\section*{Zeros of $G$ and the generalised Luttinger count}

Consider fermions in finitely many orbitals, with a Hamiltonian $H$ that conserves the particle number $\hat N$, and set $K=H-\mu\hat N$. We put $\hbar=1$ and measure the complex frequency $z$ from the chemical potential, so that $z=0$ means ``at $\mu$''. Averages are taken in the limit $T\to0$ at fixed $\mu$: the probability $p_\alpha$ of an eigenstate $|\alpha\rangle$ of $K$ is the same for all ground states and zero for the others. We assume that the one-body part of $H$, with energies $\varepsilon_a$, and the Green's function are both diagonal in the label $a=(k,\sigma)$.

The Lehmann representation is
\begin{equation}\label{eq:lehmann}
G_a(z)=\sum_{\alpha,\beta}\frac{(p_\alpha+p_\beta)\,|\langle\alpha|c_a|\beta\rangle|^2}{z-(K_\beta-K_\alpha)}
=\sum_{j=1}^{M}\frac{w_j}{z-E_j}.
\end{equation}
The second form lists the distinct poles $E_1<\dots<E_M$ with weights $w_j>0$; the label $a$ on them is suppressed. The anticommutator $\{c_a,c_a^\dagger\}=1$ gives $\sum_j w_j=1$. We assume that no pole lies at $z=0$. A term with $K_\beta<K_\alpha$ has $p_\alpha=0$ and describes removal of a particle from a ground state, so the occupation is $n_a=\sum_{E_j<0}w_j$. The Dyson equation defines the self-energy:
\begin{equation}\label{eq:dyson}
\Sigma_a(z)=z+\mu-\varepsilon_a-\frac{1}{G_a(z)}.
\end{equation}
A prime will denote $d/dz$, and $\theta$ is the unit step function.

\subsection*{Where the zeros lie}

\paragraph{Predict.} Follow $G_a$ along the real axis from one pole to the next. How many times does it vanish, and what does $\Sigma_a$ do there?

\medskip
Between poles the slope $G_a'=-\sum_j w_j/(z-E_j)^2$ is negative. The function falls from $+\infty$ just above $E_j$ to $-\infty$ just below $E_{j+1}$, so it has one simple zero $\zeta_j$ in each such interval. Over a common denominator the numerator of $G_a$ has degree $M-1$, so these $M-1$ zeros are all there are:
\begin{equation}\label{eq:product}
G_a(z)=\frac{\prod_{l=1}^{M-1}(z-\zeta_l)}{\prod_{j=1}^{M}(z-E_j)},\qquad E_l<\zeta_l<E_{l+1}.
\end{equation}
By Eq.~\eqref{eq:dyson}, the poles of $\Sigma_a$ are the zeros of $G_a$. The residue of $\Sigma_a$ at $\zeta_l$ is $-1/G_a'(\zeta_l)$, which is positive.

\subsection*{Counting particles with signs}

For real $E\ne0$,
\begin{equation}\label{eq:basic}
\frac1\pi\int_0^\infty d\omega\,\mathrm{Re}\,\frac{1}{i\omega-E}
=-\frac1\pi\int_0^\infty \frac{E\,d\omega}{\omega^2+E^2}
=-\frac12\,\mathrm{sgn}\,E .
\end{equation}
Since $\theta(-E)=\frac12-\frac12\,\mathrm{sgn}\,E$, applying this to each pole gives
\begin{equation}\label{eq:occ}
n_a=\frac12+\frac1\pi\int_0^\infty d\omega\,\mathrm{Re}\,G_a(i\omega).
\end{equation}
Differentiating Eq.~\eqref{eq:dyson} and multiplying by $G_a$ splits the integrand in two:
\begin{equation}\label{eq:split}
G_a=\frac{d}{dz}\ln G_a^{-1}+G_a\Sigma_a' .
\end{equation}

\paragraph{Predict.} The first term is a total derivative. If $G_a(0)\neq0$, what information about $G_a$ survives its integration?

\medskip
On the axis $z=i\omega$, the real part of the first term is $d\varphi/d\omega$, where $\varphi=\arg G_a^{-1}(i\omega)$. Equation~\eqref{eq:lehmann} gives $\mathrm{Im}\,G_a(i\omega)<0$ for $\omega>0$, so $\varphi$ stays between $0$ and $\pi$ and cannot wind. At large $\omega$, $G_a^{-1}\sim i\omega$ and $\varphi\to\pi/2$. Therefore
\begin{equation}\label{eq:phase}
n_a=1-\frac{\varphi(0^+)}{\pi}+I_a,\qquad
I_a=\frac1\pi\int_0^\infty d\omega\,\mathrm{Re}\big[G_a(i\omega)\Sigma_a'(i\omega)\big].
\end{equation}
The phase $\varphi(0^+)$ is $0$ if $G_a(0)>0$ and $\pi$ if $G_a(0)<0$. What survives is the sign of $G_a$ at the chemical potential. Summing over $a$ gives the \emph{generalised Luttinger count}
\begin{equation}\label{eq:count}
N=N_{\mathrm L}+I,\qquad
N_{\mathrm L}=\sum_{k,\sigma}\theta\big(\mathrm{Re}\,G_{k\sigma}(0)\big),\qquad
I=\sum_{k,\sigma}I_{k\sigma},
\end{equation}
where $I$ is the Luttinger integral. Because the values at $\pm i\omega$ are complex conjugates, $I_a$ can also be written $\int_{-\infty}^{\infty}(d\omega/2\pi)\,G_a\Sigma_a'$. The steps from Eq.~\eqref{eq:occ} to Eq.~\eqref{eq:count} carry over to a continuous spectrum, provided that $G_a(i0^+)$ is real, finite and nonzero.

\subsection*{When the integral vanishes and when it jumps}

Luttinger's theorem for a Fermi liquid rests on three premises. First, the self-energy is the derivative of a Luttinger--Ward functional, $\delta\Phi=\sum_a\int(d\omega/2\pi)\,\Sigma_a\,\delta G_a$. Second, $\Phi$ is unchanged when the frequency $\omega$ of every $G_a(i\omega)$ is shifted by the same amount. Third, $G_a$ and $\Sigma_a$ are smooth along the imaginary axis for $k$ off the Fermi surface, and their product tends to zero at infinity.

An infinitesimal shift has $\delta G_a\propto\partial_\omega G_a$, so the first two premises give $\sum_a\int d\omega\,\Sigma_a\,\partial_\omega G_a=0$. The third allows integration by parts, which turns this into $I=0$. Under these premises $N=N_{\mathrm L}$.

\paragraph{Predict.} Now let $\mu$ move through a gap, an interval over which the ground states of $K$, and hence $N$, stay the same. Can $N_{\mathrm L}$ change?

\medskip
It can, if a zero passes through $z=0$. Inserting Eqs.~\eqref{eq:lehmann} and \eqref{eq:product} into Eq.~\eqref{eq:split} gives
\begin{equation}\label{eq:fractions}
G_a\Sigma_a'=G_a+\frac{G_a'}{G_a}
=\sum_l\frac{1}{z-\zeta_l}-\sum_j\frac{1-w_j}{z-E_j},
\end{equation}
and Eq.~\eqref{eq:basic} then yields
\begin{equation}\label{eq:Igeneral}
I_a=\frac12\sum_j(1-w_j)\,\mathrm{sgn}\,E_j-\frac12\sum_l\mathrm{sgn}\,\zeta_l .
\end{equation}
Inside the gap the weights are fixed and no pole changes sign. Raising $\mu$ lowers all poles and zeros by the same amount. When a zero passes from positive to negative frequency, $I_a$ rises by $1$. At the same point $G_a(0)$ turns from positive to negative, because $G_a$ has negative slope, and its contribution to $N_{\mathrm L}$ falls by $1$.

\subsection*{The Hubbard atom}

A zero requires two poles. A single spinless level has two states and one transition, so the smallest candidate has two spin orbitals. Take one site, with the orbital energy as the zero of energy and $U>0$:
\begin{equation}\label{eq:atom}
K=U\hat n_\uparrow\hat n_\downarrow-\mu(\hat n_\uparrow+\hat n_\downarrow).
\end{equation}
The sum over $k$ has a single term. The empty state has $K=0$, the two singly occupied states have $K=-\mu$, and the doubly occupied state has $K=U-2\mu$. Comparing them gives $N=0$ for $\mu<0$, $N=1$ for $0<\mu<U$, and $N=2$ for $\mu>U$. The middle interval is the Mott gap. There the two spin states each have probability $\frac12$.

\paragraph{Predict.} At which frequencies does $G_\sigma$ have poles, and what sets their weights?

\medskip
Adding an electron of spin $\sigma$ changes $K$ by $E_-=-\mu$ if the opposite spin $\bar\sigma$ is absent, and by $E_+=U-\mu$ if it is present. In Eq.~\eqref{eq:lehmann} the probabilities of the two states joined by the first transition add to $1-n_{\bar\sigma}$, and those joined by the second add to $n_{\bar\sigma}$. Thus
\begin{equation}\label{eq:Gatom}
G_\sigma(z)=\frac{1-n_{\bar\sigma}}{z+\mu}+\frac{n_{\bar\sigma}}{z+\mu-U},
\end{equation}
and the Dyson equation gives
\begin{equation}\label{eq:Satom}
\Sigma_\sigma(z)=Un_{\bar\sigma}+\frac{U^2n_{\bar\sigma}(1-n_{\bar\sigma})}{z+\mu-(1-n_{\bar\sigma})U}.
\end{equation}

Outside the gap one weight vanishes. For $\mu<0$ we have $\Sigma_\sigma=0$ and $G_\sigma(0)=1/\mu<0$, so $N_{\mathrm L}=0$. For $\mu>U$ we have $\Sigma_\sigma=U$ and $G_\sigma(0)=1/(\mu-U)>0$, so $N_{\mathrm L}=2$. In both cases $\Sigma_\sigma'=0$, hence $I=0$ and $N=N_{\mathrm L}$.

Inside the gap $n_{\bar\sigma}=\frac12$. With $\zeta=U/2-\mu$, so that $E_\pm=\zeta\pm U/2$,
\begin{equation}\label{eq:gap}
G_\sigma(z)=\frac{z-\zeta}{(z-\zeta)^2-U^2/4},\qquad
\Sigma_\sigma(z)=\frac U2+\frac{U^2/4}{z-\zeta}.
\end{equation}
There is one zero, midway between the two poles, and it is the pole of the self-energy. The slope $G_\sigma'(\zeta)=-4/U^2$ reproduces the residue $U^2/4$. At either pole of $G_\sigma$ we find $\Sigma_\sigma'=-1$, so the weight $1/(1-\Sigma_\sigma')$ is $\frac12$, as in Eq.~\eqref{eq:Gatom}.

\subsection*{Sweeping the chemical potential through the gap}

\paragraph{Predict.} Before doing any integral, decide whether $I$ can vanish in the gap when $\zeta\ne0$. Use the equality of $G_\uparrow$ and $G_\downarrow$.

\medskip
The two spins contribute equally, so $N_{\mathrm L}$ is $0$ or $2$, while $N=1$. The integral cannot vanish. To find which value of $N_{\mathrm L}$ occurs, put $z=0$ in Eq.~\eqref{eq:gap}:
\begin{equation}\label{eq:G0}
G_\sigma(0)=\frac{U/2-\mu}{\mu\,(U-\mu)},\qquad
N_{\mathrm L}=2\,\theta(U/2-\mu).
\end{equation}
To test the count we now calculate $I$ from its definition. Equation~\eqref{eq:gap} gives
\begin{equation}\label{eq:integrand}
G_\sigma\Sigma_\sigma'
=-\frac{U^2/4}{(z-\zeta)\big[(z-\zeta)^2-U^2/4\big]}
=\frac{1}{z-\zeta}-\frac{1/2}{z-E_-}-\frac{1/2}{z-E_+},
\end{equation}
which is Eq.~\eqref{eq:fractions} with two weights of $\frac12$. On the imaginary axis its real part is a sum of three Lorentzians:
\begin{equation}\label{eq:lorentz}
\mathrm{Re}\big[G_\sigma\Sigma_\sigma'\big]
=-\frac{\zeta}{\omega^2+\zeta^2}
+\frac12\,\frac{E_-}{\omega^2+E_-^2}
+\frac12\,\frac{E_+}{\omega^2+E_+^2}.
\end{equation}

\paragraph{Predict.} Which of the three survives integration, and what happens to it as $\mu$ approaches $U/2$?

\medskip
Since $E_-<0<E_+$, the areas of the last two cancel. The first has half-width $|\zeta|$ and peak magnitude $1/|\zeta|$. As $\zeta\to0$ it narrows at constant area, and it reverses sign with $\zeta$. By Eq.~\eqref{eq:basic} it contributes $-\frac12\,\mathrm{sgn}\,\zeta$ for each spin, so
\begin{equation}\label{eq:Iatom}
I=\mathrm{sgn}(\mu-U/2),\qquad 0<\mu<U .
\end{equation}
The whole sweep is as follows.

\begin{center}
\begin{tabular}{ccccc}
\hline
Range of $\mu$ & Sign of $G_\sigma(0)$ & $N_{\mathrm L}$ & $I$ & $N$\\
\hline
$\mu<0$ & $-$ & $0$ & $0$ & $0$\\
$0<\mu<U/2$ & $+$ & $2$ & $-1$ & $1$\\
$U/2<\mu<U$ & $-$ & $0$ & $+1$ & $1$\\
$\mu>U$ & $+$ & $2$ & $0$ & $2$\\
\hline
\end{tabular}
\end{center}

In every row $N=N_{\mathrm L}+I$. At $\mu=U/2$ the premise $G_\sigma(0)\ne0$ fails, and we return to Eq.~\eqref{eq:phase}. There $G_\sigma^{-1}(i\omega)=i(\omega+U^2/4\omega)$, so $\varphi=\pi/2$ for all $\omega>0$. The right side of Eq.~\eqref{eq:lorentz} vanishes for $\omega>0$, so $I=0$. The count then holds with the convention $\theta(0)=\frac12$.

\subsection*{The sweep in numbers}

Take an assumed repulsion $U=4$ eV for the model atom. The zero crosses the chemical potential at $\mu=2.0$ eV.

\paragraph{Predict.} Between $\mu=1.9$ eV and $\mu=2.1$ eV, which of $G_\sigma(0)$, $\Sigma_\sigma(0)$, $N_{\mathrm L}$, $I$ and $N$ change?

\medskip
In the next table $G_\sigma(0)$, $\Sigma_\sigma(0)$ and $N_{\mathrm L}$ come from Eqs.~\eqref{eq:gap} and \eqref{eq:G0}. The columns $I$ and $N$ come from separate numerical integrations of Eqs.~\eqref{eq:phase} and \eqref{eq:occ}, summed over spin.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\mu$ (eV) & $\zeta$ (eV) & $G_\sigma(0)$ (eV$^{-1}$) & $\Sigma_\sigma(0)$ (eV) & $N_{\mathrm L}$ & $I$ & $N$\\
\hline
$0.5$ & $1.50$ & $0.8571$ & $-0.67$ & $2$ & $-1.000$ & $1.000$\\
$1.9$ & $0.10$ & $0.0251$ & $-38.00$ & $2$ & $-1.000$ & $1.000$\\
$2.1$ & $-0.10$ & $-0.0251$ & $42.00$ & $0$ & $1.000$ & $1.000$\\
$3$ & $-1.00$ & $-0.3333$ & $6.00$ & $0$ & $1.000$ & $1.000$\\
\hline
\end{tabular}
\end{center}

Between the two middle rows $G_\sigma(0)$ changes sign through zero and $\Sigma_\sigma(0)$ changes sign through a pole. The sign count falls by $2$, the integral rises by $2$, and $N$ stays at $1$. This is the jump of Eq.~\eqref{eq:Igeneral}, one unit for each spin, and it occurs with no change in the ground states.

Compared with the particle number $N$, the sign count $N_{\mathrm L}$ is one too high in the lower half of the gap, one too low in the upper half, and exact outside it. The figure shows both against $\mu$ at $U=4$ eV, together with the integral $I$ that makes up the difference; the points are the numerical values of $I$ from the table. At $\mu=2.0$ eV, where the zero crosses the chemical potential, $N_{\mathrm L}$ and $I$ jump in opposite directions while $N$ stays flat.

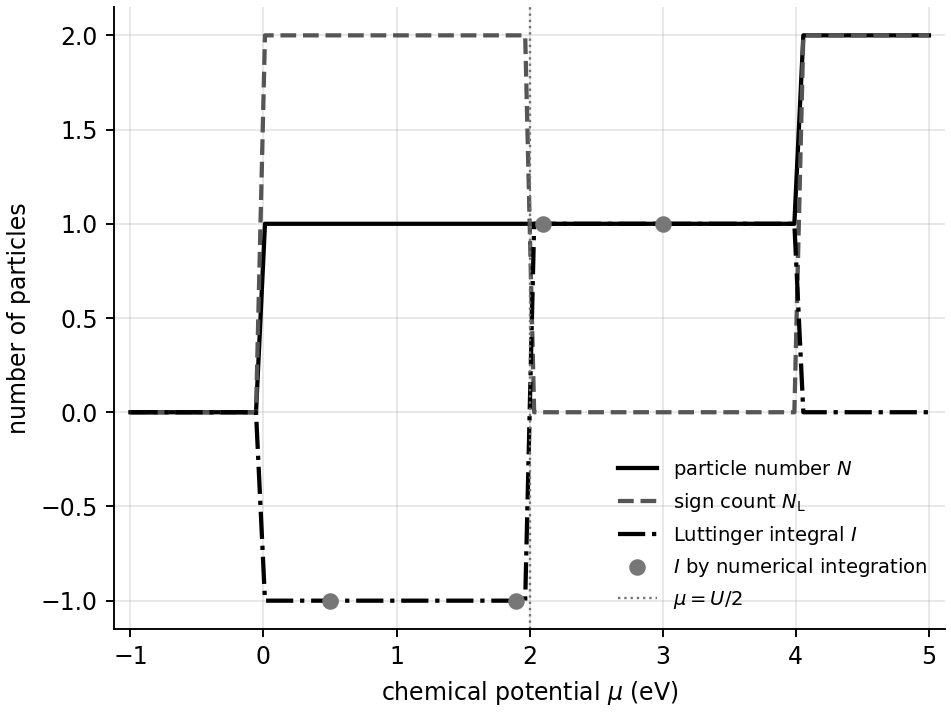

For $\zeta\ne0$ the functions in Eq.~\eqref{eq:gap} are smooth along the imaginary axis, and their product tends to zero at infinity. The third premise of Luttinger's theorem is therefore met. Since $I=\pm1$, the first two cannot both hold: no functional invariant under frequency shifts has this self-energy as its derivative at this Green's function.

\subsection*{Removing the zero}

\paragraph{Predict.} Add a Zeeman term $-b(\hat n_\uparrow-\hat n_\downarrow)$ with $b>0$ to the one-body part of $H$, keep $0<\mu<U$, and take $T\to0$ at fixed $b$. Does $I$ still jump?

\medskip
The ground state is now the single state with $n_\uparrow=1$ and $n_\downarrow=0$. Equation~\eqref{eq:Gatom}, with the levels shifted by $\mp b$, gives
\begin{equation}\label{eq:field}
G_\uparrow(z)=\frac{1}{z+\mu+b},\qquad
G_\downarrow(z)=\frac{1}{z+\mu-b-U}.
\end{equation}
Each function has one pole and no zero. The self-energies $\Sigma_\uparrow=0$ and $\Sigma_\downarrow=U$ are constant, so $I=0$. Since $G_\uparrow(0)>0$ and $G_\downarrow(0)<0$, we have $N_{\mathrm L}=1=N$ throughout $0<\mu<U$, however small $b$ is. A gap at fixed $N$ is thus not sufficient for a jump. The jump requires a zero to cross the chemical potential, and at $b=0$ the atom has that zero because each $G_\sigma$ carries weight on both sides of the gap.